# Slater's local-field catastrophe in a cubic perovskite

A cubic perovskite becomes unstable against a uniform polarisation when each ion's dipole is sustained by the field of all the others. This page derives the condition for $\mathrm{SrTiO_3}$ and finds how much ionic polarisability the Ti site needs to reach it.

## 1. Premises and conventions

Units are Gaussian: a polarisability $\alpha$ is a volume, and the SI polarisability is $4\pi\varepsilon_0\alpha$. The cubic cell has edge $a$ and volume $v=a^3$. Positions are in units of $a$.

| Label | Ion | Position |
|---|---|---|
| A | Sr | $(0,0,0)$ |
| B | Ti | $(\tfrac12,\tfrac12,\tfrac12)$ |
| 1 | O | $(\tfrac12,\tfrac12,0)$ |
| 2 | O | $(\tfrac12,0,\tfrac12)$ |
| 3 | O | $(0,\tfrac12,\tfrac12)$ |

The model rests on four premises.

1. Each ion is a point dipole $p_i=\alpha_iE_i$, where $E_i$ is the local field, meaning the field of everything except ion $i$ itself. The polarisabilities are isotropic, and the three oxygens share the value $\alpha_O$.
2. The dipoles are the same in every cell, and the macroscopic field $E$ points along $z$.
3. The Ti ion has an electronic polarisability $\alpha_e$. It can also move against a harmonic restoring force. With charge $Ze$ and force constant $f$, the displacement is $ZeE_B/f$, which adds a dipole $\alpha_{ion}E_B$ with $\alpha_{ion}=Z^2e^2/f$. Both dipoles respond to the same field, so $\alpha_B=\alpha_e+\alpha_{ion}$.
4. Sr and O respond through their electrons, with their cores held in place.

Write $P_i=p_i/v$ for the polarisation of sublattice $i$, $P=\sum_iP_i$ for the total, and $x_i=\alpha_i/v$. Then $P_i=x_iE_i$.

## 2. The local field

Draw a sphere of radius $R\gg a$ around an ion of sublattice $i$. Treat the dipoles outside as a continuum and sum those inside one by one.

The macroscopic field $E$ includes the field of a continuum that fills the sphere. Removing that continuum leaves a cavity whose surface charge produces at the centre the field

$$
P\int_0^{\pi}2\pi\cos^2\theta\,\sin\theta\,d\theta=\frac{4\pi}{3}P .
$$

A dipole $p_j$ along $z$ at relative position $(X,Y,Z)$ in units of $a$ contributes $p_j(3Z^2-r^2)/(a^3r^5)$. Since $p_j/a^3=P_j$, letting $R\to\infty$ gives

$$
E_i=E+\sum_j\left(\frac{4\pi}{3}+S_{ij}\right)P_j,\qquad
S_{ij}=\lim_{R\to\infty}\sum_{0<r<R}\frac{3Z^2-r^2}{r^5}. \tag{1}
$$

The limit exists. The kernel integrates to zero over any spherical shell. Between two large radii, replacing the sum by the integral leaves an error of order $1/R^2$ from whole cells and $1/R$ from cells cut by the boundaries.

The transverse fields vanish. For relative positions with components 0 or $\tfrac12$, the reflections $X\to-X$ and $Y\to-Y$ map the sublattice onto itself, so the sums over $XZ/r^5$ and $YZ/r^5$ cancel.

### Symmetry leaves two numbers

$S_{ij}$ depends on the offset $\mathbf d$ between the sublattices. Adding the kernels for the three axes gives $3(X^2+Y^2+Z^2)-3r^2=0$. For $\mathbf d=0$ and $\mathbf d=(\tfrac12,\tfrac12,\tfrac12)$ the three sums are equal, so each is zero. For the other offsets, rotating the axes gives

$$
S(0,0,\tfrac12)+2S(\tfrac12,0,0)=0,\qquad
S(\tfrac12,\tfrac12,0)+2S(0,\tfrac12,\tfrac12)=0 .
$$

Define $s=S(0,0,\tfrac12)$ and $t=S(0,\tfrac12,\tfrac12)$. Then $S(\tfrac12,0,0)=-s/2$ and $S(\tfrac12,\tfrac12,0)=-2t$.

### Evaluating the sums

Replace the sphere by a coaxial cylinder along $z$, much longer than it is wide, with a radius much larger than $R$. The added dipoles act as a continuum. Their field is that of the full cylinder, which tends to zero at the centre as the end charges recede, minus that of the sphere, $-\tfrac{4\pi}{3}P_j$. The cylinder sum is therefore $\tfrac{4\pi}{3}+S_{ij}$, the complete coefficient in (1).

The cylinder consists of chains parallel to $z$. For a chain at transverse distance $\rho>0$, use

$$
\frac{3Z^2-r^2}{r^5}=\frac{\partial^2}{\partial Z^2}\frac1r,\qquad
\int_{-\infty}^{\infty}\frac{e^{-ikZ}}{\sqrt{\rho^2+Z^2}}\,dZ=2K_0(|k|\rho).
$$

Poisson's summation formula, with $k=2\pi m$, turns the chain sum into a rapidly converging series. Its $m=0$ term vanishes because $k^2K_0(|k|\rho)\to0$. Summing over chains,

$$
\frac{4\pi}{3}+S(\mathbf d)=c(\mathbf d)-16\pi^2\sum_{\rho>0}\sum_{m=1}^{\infty}m^2K_0(2\pi m\rho)\cos(2\pi md_z). \tag{2}
$$

Here $c$ is the contribution of a chain that passes through the site itself, and $c=0$ if there is none. For $\mathbf d=(0,0,\tfrac12)$,

$$
c=\sum_n\frac{2}{|n+\frac12|^3}=32\sum_{k\ \mathrm{odd}>0}\frac1{k^3}=28\,\zeta(3).
$$

Equation (2) gives:

| Offset | $S$ | Pairs with this value |
|---|---|---|
| $(0,0,\tfrac12)$ | 30.08 | B–1 |
| $(\tfrac12,0,0)$ | −15.04 | B–2, B–3 |
| $(\tfrac12,\tfrac12,0)$ | −8.668 | A–1, 2–3 |
| $(0,\tfrac12,\tfrac12)$ | 4.334 | A–2, A–3, 1–2, 1–3 |

The pair A–B and each sublattice with itself have $S=0$. The largest entry couples Ti to the oxygen with which it forms chains along the polarisation.

## 3. Solving the coupled dipoles

Let $\lambda=4\pi/3$ and $F=E+\lambda P$. Equation (1) becomes

$$
\begin{aligned}
P_A/x_A&=F-2tP_1+t(P_2+P_3),\\
P_B/x_B&=F+sP_1-\tfrac s2(P_2+P_3),\\
P_1/x_O&=F-2tP_A+sP_B+t(P_2+P_3),\\
P_2/x_O&=F+tP_A-\tfrac s2P_B+tP_1-2tP_3,\\
P_3/x_O&=F+tP_A-\tfrac s2P_B+tP_1-2tP_2 .
\end{aligned}
$$

Subtracting the last two lines gives $(1/x_O-2t)(P_2-P_3)=0$. Hence $P_2=P_3$ as long as $1/x_O\ne2t$.

Now use the oxygen total $P_O=P_1+2P_2$ and the oxygen difference $D=P_1-P_2$. Inverting, $P_1=(P_O+2D)/3$ and $P_2=(P_O-D)/3$. The first two lines depend on the oxygens through $D$. Adding the third line to twice the fourth, and subtracting the fourth from the third, gives the other two equations:

$$
\begin{aligned}
P_A&=x_A(F-2tD),\qquad P_B=x_B(F+sD),\\
P_O&=x_O(3F+2tD),\\
D&=x_O\left[\tfrac32(sP_B-2tP_A)+tP_O-2tD\right].
\end{aligned} \tag{3}
$$

Insert the first three results into the last one and collect $D$:

$$
D=\frac{3w}{2G}F, \tag{4}
$$

$$
\begin{aligned}
w&=s\,x_B-2t\,x_A+2t\,x_O,\\
G&=\frac1{x_O}+2t-\tfrac32\left(s^2x_B+4t^2x_A\right)-2t^2x_O .
\end{aligned}
$$

The total is $P=P_A+P_B+P_O=(x_A+x_B+3x_O)F+wD$. Therefore

$$
P=\kappa F,\qquad \kappa=x_A+x_B+3x_O+\frac{3w^2}{2G}. \tag{5}
$$

With $F=E+\lambda P$ this gives $P=\kappa E/(1-\lambda\kappa)$. Since $\varepsilon=1+4\pi P/E$,

$$
\frac{\varepsilon-1}{\varepsilon+2}=\frac{4\pi}{3}\kappa,\qquad
\varepsilon+2=\frac{3}{1-\frac{4\pi}{3}\kappa}. \tag{6}
$$

Setting $s=t=0$ recovers the Clausius–Mossotti relation. For $G>0$ the structural term $3w^2/(2G)$ cannot be negative, so it never lowers $\kappa$.

## 4. The catastrophe and the determinant

At $E=0$ the equations read $\sum_jM_{ij}P_j=0$ with

$$
M_{ij}=\delta_{ij}\frac{v}{\alpha_i}-\left(\frac{4\pi}{3}+S_{ij}\right).
$$

A spontaneous solution requires $\det M=0$. To see which zero makes $\varepsilon$ diverge, factor the determinant. Write $M=K-\lambda\,\mathbf 1\mathbf 1^T$, where $\mathbf 1$ is the column of five ones. The matrix determinant lemma and $\kappa=\mathbf 1^TK^{-1}\mathbf 1$ give $\det M=\det K\,(1-\lambda\kappa)$.

For $\det K$, use the combinations $(P_2\mp P_3)/\sqrt2$. The odd one decouples and supplies the factor $1/x_O-2t$. In the even block, eliminating A and B supplies $1/(x_Ax_B)$ and leaves, with $h=1/x_O$,

$$
\begin{pmatrix}h&-\sqrt2\,t\\-\sqrt2\,t&h+2t\end{pmatrix}
-(s^2x_B+4t^2x_A)\,\mathbf n\mathbf n^T,\qquad
\mathbf n=\begin{pmatrix}1\\-1/\sqrt2\end{pmatrix}.
$$

Its determinant is $h^2+2th-2t^2-\tfrac32h(s^2x_B+4t^2x_A)=hG$. Altogether,

$$
\det M=\frac{1}{x_Ax_Bx_O}\left(\frac1{x_O}-2t\right)G\left(1-\frac{4\pi}{3}\kappa\right). \tag{7}
$$

Let the polarisabilities grow continuously from small values, where all three brackets are positive.

- **The factor $G$.** If $G$ approached zero from above with $w\ne0$, $\kappa$ would grow without bound. It would have passed $3/4\pi$ earlier.
- **The odd oxygen factor.** While $G>0$, (5) gives $\kappa\ge3x_O$. At $\lambda\kappa=1$ this means $1/x_O\ge4\pi$, which exceeds $2t$. The odd factor is still positive.

For $w\ne0$ the first zero of $\det M$ is thus

$$
\frac{4\pi}{3}\left(x_A+x_B+3x_O+\frac{3w^2}{2G}\right)=1,\qquad G>0, \tag{8}
$$

and by (6) the permittivity diverges there.

The same point is a loss of stability. Creating the dipoles costs $\sum_ip_i^2/2\alpha_i$ per cell, and their interaction at $E=0$ contributes $-\tfrac12\sum_ip_iE_i$. The energy per volume is $\tfrac12\sum_{ij}P_iM_{ij}P_j$. It is positive definite for small polarisabilities and stays so until an eigenvalue of $M$ reaches zero, at (8).

## 5. How much polarisability must Ti supply?

Separate the Ti contribution by writing $w=w_0+s\,x_B$ and $G=G_0-\tfrac32s^2x_B$, with

$$
\sigma_0=x_A+3x_O,\quad w_0=2t(x_O-x_A),\quad
G_0=\frac1{x_O}+2t-6t^2x_A-2t^2x_O .
$$

Multiply (5) by $2G$:

$$
2\left(G_0-\tfrac32s^2x_B\right)(\kappa-\sigma_0-x_B)=3(w_0+s\,x_B)^2 .
$$

The terms $3s^2x_B^2$ on the two sides cancel. The remaining equation is linear in $x_B$:

$$
x_B(\kappa)=\frac{2G_0(\kappa-\sigma_0)-3w_0^2}{N},\qquad
N=2G_0+3s^2(\kappa-\sigma_0)+6s\,w_0. \tag{9}
$$

Take $G_0>0$, $x_O>x_A$ and $\kappa>\sigma_0$, so that $N>0$. Substitution and differentiation give

$$
G=\frac{(2G_0+3s\,w_0)^2}{2N}>0,\qquad
\frac{dx_B}{d\kappa}=\frac{(2G_0+3s\,w_0)^2}{N^2}>0 .
$$

The solution therefore lies on the branch required by (8), and raising the Ti polarisability raises $\kappa$. The slope is finite at $\kappa=3/4\pi$. By (6), $\varepsilon$ then diverges as the inverse first power of the distance of $\alpha_{ion}$ from its critical value

$$
\alpha_c=v\,x_B(3/4\pi)-\alpha_e. \tag{10}
$$

### Comparison with the plain Lorentz factor

At $E=0$, let $P_{ion}$ be the polarisation due to Ti displacement. All electronic dipoles respond linearly to it, so the field at Ti is $E_B=\Lambda P_{ion}$. The constant $\Lambda$ is independent of $\alpha_{ion}$. Self-consistency, $P_{ion}=(\alpha_{ion}/v)E_B$, requires $\alpha_{ion}\Lambda/v=1$, hence $\Lambda=v/\alpha_c$.

If the displacement dipoles acted on each other through the plain Lorentz factor alone, $\Lambda$ would be $4\pi/3$. The enhancement is

$$
\eta=\frac{\Lambda}{4\pi/3}=\frac{3v}{4\pi\alpha_c}. \tag{11}
$$

It can be split in two. Consider a reference crystal with $S_{ij}=0$ and the same electronic permittivity $\varepsilon_\infty$. There $\kappa=\kappa_\infty+\alpha_{ion}/v$, where $\lambda\kappa_\infty=(\varepsilon_\infty-1)/(\varepsilon_\infty+2)$. Its critical value is

$$
\alpha_L=\frac{3v}{4\pi}\,\frac{3}{\varepsilon_\infty+2},\qquad
\eta=\frac{\varepsilon_\infty+2}{3}\cdot\frac{\alpha_L}{\alpha_c}. \tag{12}
$$

The first factor comes from electronic polarisation with Lorentz fields, the second from the perovskite geometry.

## 6. Numerical illustration: $\mathrm{SrTiO_3}$

**Inputs.** The compiled values are $a$ = 3.905 Å (room temperature, Zhang 2017), static $\varepsilon$ = 310 (room temperature, Hong 2013) and $\varepsilon_\infty$ = 5.2 (temperature not stated, Pishtshev 2010). The cell volume is 59.5 Å³. The electronic polarisabilities of Sr and Ti are assumed model parameters: 1.0 Å³ and 0.2 Å³. The results below therefore belong to this model.

**Oxygen.** With $\alpha_{ion}=0$, (6) requires $\kappa_\infty$ = 0.139. Solving (5) for $x_O$ gives $\alpha_O$ = 2.27 Å³.

**Threshold.** Equations (9) and (10) give $\alpha_c$ = 0.823 Å³. With the plain Lorentz factor alone, the Ti displacement would need $3v/4\pi$ = 14.2 Å³. The enhancement is $\eta$ = 17.3, the product of 2.40 from electronic polarisation and 7.19 from geometry.

**Distance from the threshold.** The static permittivity corresponds to $\kappa$ = 0.2364, and (9) then gives $\alpha_{ion}$ = 0.817 Å³. This lies 0.71 % below $\alpha_c$, so the model crystal is still stable against uniform polarisation.

Both curves level off as $\varepsilon$ grows, the perovskite at $\alpha_c$ = 0.823 Å³ and the reference crystal with $S_{ij}=0$ only at $\alpha_L$ = 5.92 Å³. They show the ionic polarisability of Ti required for a given static permittivity, with the cell edge, the electronic polarisabilities of the perovskite and the common $\varepsilon_\infty$ = 5.2 held fixed.

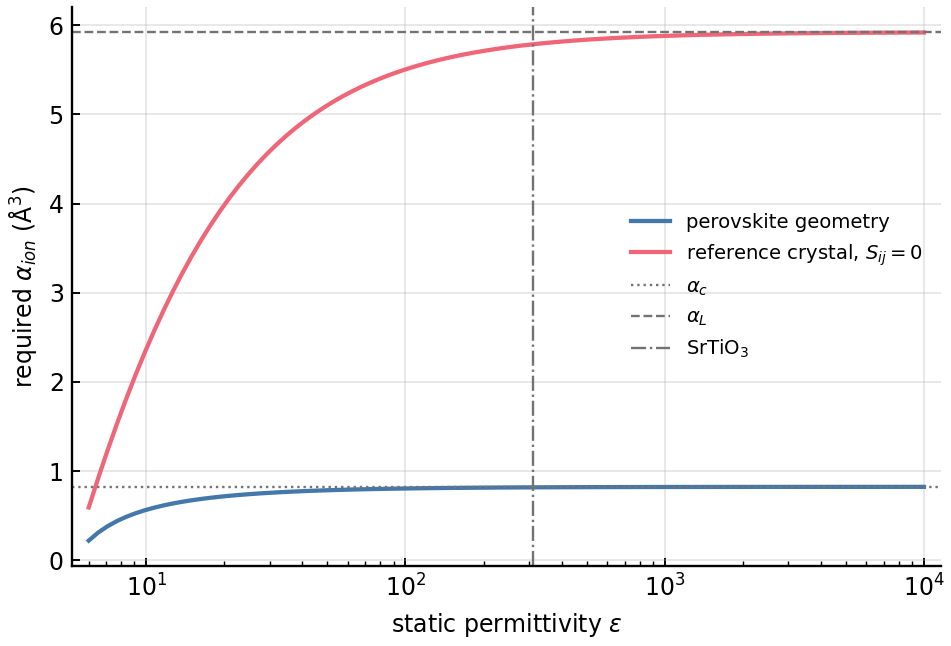

**The unstable pattern.** At threshold $E=0$ and $F=\lambda P$. Equations (3) and (4) give the share of each sublattice in $P$:

| Sublattice | Share of $P$ (%) |
|---|---|
| Sr | −0.80 |
| Ti, electronic and ionic | 35.0 |
| O 1, in the chains with Ti along $z$ | 57.8 |
| O 2 and O 3, each | 4.00 |

Ti and O 1 together carry 92.8 % of the polarisation. Their mutual coupling $s$ drives the instability along the Ti–O chains, and Ti needs a factor $\eta$ less ionic polarisability than the plain Lorentz factor would demand.